EQUAL CURVATURE AND THE THERMAL LEVEL OF A DX CENTRE

1. Two parabolas and one shared number

A DX centre in silicon-doped AlGaAs is represented here by a model with two charge states that differ by one electron. In state 1 the level is filled. In state 2 one electron has left the centre and sits at the conduction band edge. One vibrational mode couples to the change of charge.

Measure the mode coordinate x so that state 1 has its energy minimum at x = 0 and state 2 has its minimum at x = 1. The potential energies are

V₁(x) = λx²
V₂(x) = E₀ + (1 + δ)λ(x − 1)²

E₀ is the difference between the two minima. The relaxation energy is λ = Sħω, where ω is the angular frequency in state 1 and S is the Huang-Rhys factor defined with that frequency. The number δ is the relative difference in curvature, with δ > −1. Both states have the same vibrational mass, so the frequency in state 2 is ω₂ = ω√(1 + δ).

The assumption under study is δ = 0. It gives the following results, with E_th = E₀:

Vertical energy at the filled minimum: E_abs = E_th + Sħω
Vertical energy at the ionised minimum: E_em = E_th − Sħω
Barrier from the ionised minimum to the crossing: B₀ = (E_th − Sħω)²/(4Sħω)
Variance of the absorption band: S(ħω)² coth(ħω/2kT)
Zero-phonon weight at T = 0: exp(−S)

The thermal level then lies midway between the two vertical energies. The sections below find what happens to this midpoint, and to the other results, at first order in δ.

The model parameters are assumed: E₀ = 0.2 eV, ħω = 10 meV, S = 80 and δ = 0.1. They give λ = 0.800 eV. The sizes found below therefore belong to the model.

2. Where the assumption enters

Define the vertical gap G(x) = V₂(x) − V₁(x). Expanding the square gives

G(x) = E₀ + (1 + δ)λ − 2(1 + δ)λx + δλx²

Stop and predict: which term disappears when the curvatures are equal, and what shape does G then have?

The quadratic term disappears, and G becomes a straight line. Its values at x = 0 and x = 1 then lie equally far above and below E₀. This is where equal curvature enters the midpoint rule.

With δ kept, the two vertical energies are

E_abs = G(0) = E₀ + λ + δλ
E_em = G(1) = E₀ − λ

Half their sum is E₀ + δλ/2. The stiffness of state 2 matters at x = 0, where state 2 is stretched away from its own minimum. It has no effect on V₂ at x = 1, where state 2 is relaxed. The correction therefore enters one vertical energy and not the other.

In the model, E_em = −0.600 eV. The negative sign means that at the ionised minimum the filled state lies above the ionised state. In this case E_em is a vertical energy difference and not the energy of an emitted photon.

3. What equilibrium occupancy measures

The midpoint has moved away from E₀. Before calling this an error in the thermal level, we need the quantity that controls equilibrium occupancy when the frequencies differ.

Let N₁ and N₂ be the concentrations of centres in the two charge states, g₁ and g₂ their electronic degeneracies, μ the Fermi level and E_c the conduction band edge. The grand canonical ensemble gives

N₁/N₂ = (g₁/g₂) exp{[ΔF − (E_c − μ)]/kT}

Here ΔF is the vibrational free energy of state 2 minus that of state 1, with E₀ included. A harmonic oscillator of frequency ω has the partition function 1/[2 sinh(ħω/2kT)], measured from its potential minimum. Hence

ΔF = E₀ + kT ln[sinh(ħω₂/2kT)/sinh(ħω/2kT)]

Stop and predict: if state 2 is stiffer, does ΔF lie above or below E₀?

It lies above. A stiffer oscillator has the larger sinh, so the logarithm is positive. To first order, ω₂ = ω(1 + δ/2), and differentiating the logarithm gives

ΔF = E₀ + (δħω/4) coth(ħω/2kT)

At δ = 0 the two partition functions cancel, and E_th alone represents the energy of the centre in the occupancy ratio. For δ ≠ 0 the level in that ratio depends on temperature. As T → 0 its first-order shift is δħω/4, which is the change in zero-point energy. For kT much larger than ħω the shift tends to δkT/2.

At 300 K the first-order shift in the model is 1.31 meV.

4. Comparing like with like

ΔF contains thermal motion, whereas E_abs and E_em were taken at fixed points. A fair comparison uses vertical gaps averaged over the same kind of motion.

Let ⟨G⟩₁ be the thermal average of G over the vibrations of state 1, and ⟨G⟩₂ the average over those of state 2. For a harmonic oscillator the virial theorem makes the mean potential energy half of the mean total energy. In state 1 this gives

⟨x⟩ = 0
λ⟨x²⟩ = (ħω/4) coth(ħω/2kT)

Inserting these averages into G gives

⟨G⟩₁ = E₀ + λ + δλ + (δħω/4) coth(ħω/2kT)

For state 2, write y = x − 1. The gap becomes

G = E₀ − λ − 2λy + δλy²

The mean of y is zero. The last term already carries a factor δ, so at first order ⟨y²⟩ may be evaluated with the frequency ω:

⟨G⟩₂ = E₀ − λ + (δħω/4) coth(ħω/2kT)

Stop and predict: the same thermal term appears in both averages and in ΔF. What remains when ΔF is subtracted from the midpoint M = (⟨G⟩₁ + ⟨G⟩₂)/2?

The thermal terms cancel at first order:

M − ΔF = δλ/2 = δSħω/2

This is the first correction to the midpoint rule. It does not depend on temperature. A stiffer ionised state puts the midpoint above the thermal level, and a softer one puts it below.

The correction can also be written with the separation of the two averages, D = ⟨G⟩₁ − ⟨G⟩₂. Since D = 2λ when δ = 0, replacing λ by D/2 changes the correction at second order, and

M − ΔF = δD/4

5. The size in the DX model

For the assumed parameters, M − ΔF = 40.0 meV. At 300 K this is 1.55 times kT. It is also 30.6 times the vibrational shift of ΔF found in section 3. The ratio of the two corrections is

(M − ΔF)/(ΔF − E₀) = 2S tanh(ħω/2kT)

The Huang-Rhys factor thus magnifies the optical correction relative to the thermal one.

Suppose M is inserted into the occupancy formula in place of ΔF. The predicted ratio N₁/N₂ is then wrong by the factor

R = exp(δλ/2kT)

Stop and predict: will R move towards 1 or away from 1 when the centre is cooled?

It moves away from 1, because a fixed energy error is divided by a smaller kT. Take a Fermi level for which the correct ratio is N₁/N₂ = 1, and let these two charge states be the whole population. The correct filled fraction is 1/2, while the midpoint gives R/(1 + R).

Temperature 100 K: R = 104, predicted filled fraction 0.990
Temperature 200 K: R = 10.2, predicted filled fraction 0.911
Temperature 300 K: R = 4.70, predicted filled fraction 0.825

The predicted fraction exceeds 1/2 in every line because δ is positive in this model. The midpoint makes the level appear too deep, so too many electrons are assigned to the centres.

The filled fraction predicted from the midpoint, R/(1 + R), is plotted against temperature for δ = 0.1, 0.05 and 0.02, with λ = 0.800 eV held fixed and the Fermi level always chosen so that the correct fraction is 1/2. Each curve moves further from the correct value on cooling, and at any one temperature the error is larger for the larger δ.

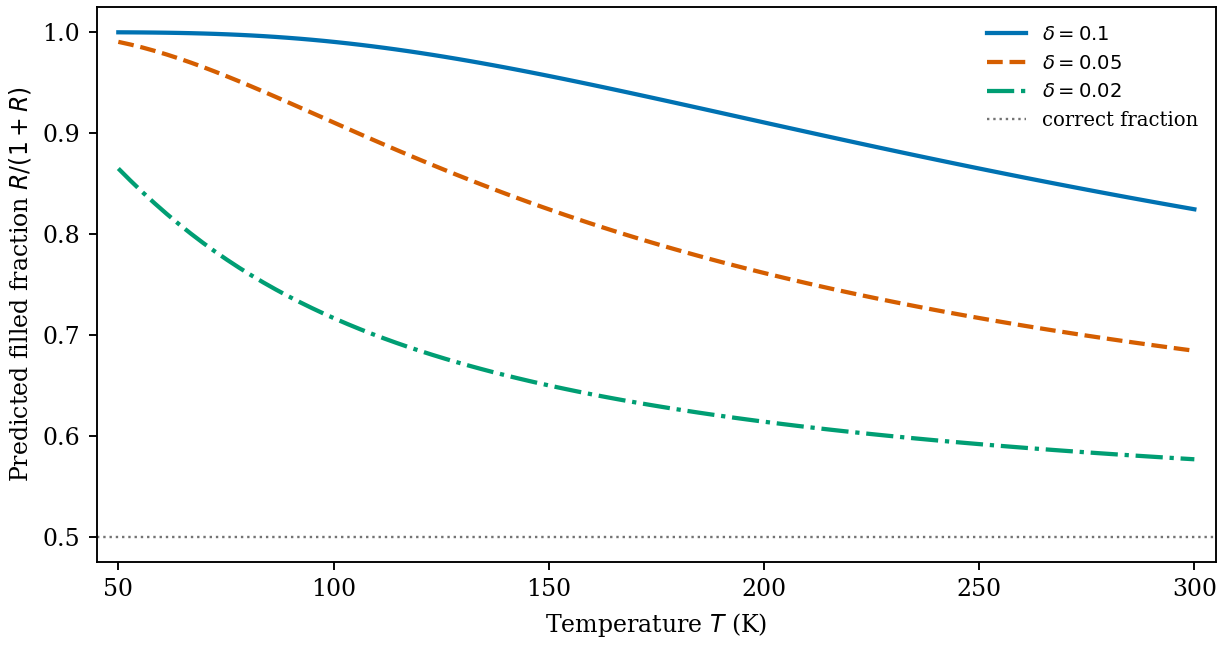

6. The barrier changes as well

The classical capture barrier B is the height of the crossing point above the minimum of state 2. Setting V₁ = V₂ and collecting terms gives

2λx − λ − E₀ = δλ(x − 1)²

For δ = 0 the crossing is at x₀ = (λ + E₀)/(2λ). In the model x₀ = 0.625, so the crossing lies between the two minima. The barrier at equal curvature is B₀ = λ(x₀ − 1)², which agrees with the expression in section 1.

Stop and predict: if V₂ is made stiffer by the fraction δ, does the barrier rise by δB₀?

That guess holds the crossing at x₀. In fact the crossing moves. Putting x₀ into the right-hand side of the crossing equation gives its first-order position:

x = x₀ + δ(x₀ − 1)²/2

The barrier is B = λx² − E₀. Its first-order change is 2λx₀ times the displacement of the crossing, so

B − B₀ = δλx₀(x₀ − 1)² = δx₀B₀

For a crossing between the minima, x₀ is smaller than 1, and the change is smaller in magnitude than the guess. The crossing moves towards the minimum of state 2, which offsets part of the increase in stiffness.

In the model B₀ = 112 meV, and the first correction is 7.03 meV. Solving the crossing equation with the full assumed δ gives a change of 6.82 meV.

The barrier seen from the filled minimum is B + E₀, since both barriers end at the same crossing point. Their difference is E₀ for any δ that leaves such a crossing. The difference of the two classical barriers therefore gives E₀ without the midpoint error δλ/2.

7. Width and zero-phonon weight

The same gap function gives the correction to the absorption width. Let H₁ and H₂ be the vibrational Hamiltonians of the two states. Take the transition moment to be independent of x, place the final electron at the band edge, and divide out the photon-energy prefactor of the absorption.

If |n⟩ is an eigenstate of H₁ with energy εₙ, then (H₂ − εₙ)|n⟩ = G|n⟩, because the kinetic energies cancel. The mean and variance of the band are therefore the thermal mean and variance of G in state 1.

Stop and predict: which part of G controls the variance at first order in δ?

The linear part does. Its slope is −2(1 + δ)λ. The thermal distribution of x is symmetric, so the covariance of x and x² is zero, and the quadratic part contributes at order δ². The variance is

σ² = (1 + 2δ)S(ħω)² coth(ħω/2kT)

The width σ thus changes by the relative amount δ. At 300 K the equal-curvature width of the model is 205 meV, and the first correction adds 20.5 meV.

The zero-phonon weight at T = 0 is the squared overlap of the two vibrational ground states. With r = ω₂/ω, these states are proportional to exp(−Sx²) and exp[−Sr(x − 1)²]. Normalising them and carrying out the Gaussian integral gives

W = [2√r/(1 + r)] exp[−2Sr/(1 + r)]

Setting r = 1 returns exp(−S). The prefactor has no first-order term in δ, whereas the exponent does:

ln W = −S(1 + δ/4)

In the model, this first correction to ln W multiplies the equal-curvature weight by 0.135. The full overlap formula gives the factor 0.149.

8. Check your understanding

Question 1. How large must δ be for the midpoint to lie above the thermal level by one kT at 300 K, with the other model parameters unchanged?

Set δλ/2 = kT. The answer is δ = 2kT/λ = 0.0646. At first order, this curvature difference multiplies the predicted ratio N₁/N₂ by e.

Question 2. Suppose state 2 is softer than state 1 by the same relative amount, so that δ = −0.1. What does the midpoint now predict for the filled fraction at 300 K when the correct value is 1/2?

The correction M − ΔF changes sign, so R is replaced by 1/R. The predicted fraction becomes 1/(1 + R) = 0.175. The level now appears too shallow, and too few electrons are assigned to the centres.

Question 3. A vertical energy and a thermal level are to be linked for a centre with δ ≠ 0. Which energy must be removed from ⟨G⟩₁ to reach ΔF?

Subtracting the first-order expressions gives ⟨G⟩₁ − ΔF = (1 + δ)λ. This is the energy released when state 2 relaxes from x = 0 to x = 1. For the model it is 0.880 eV, compared with 0.800 eV under equal curvature.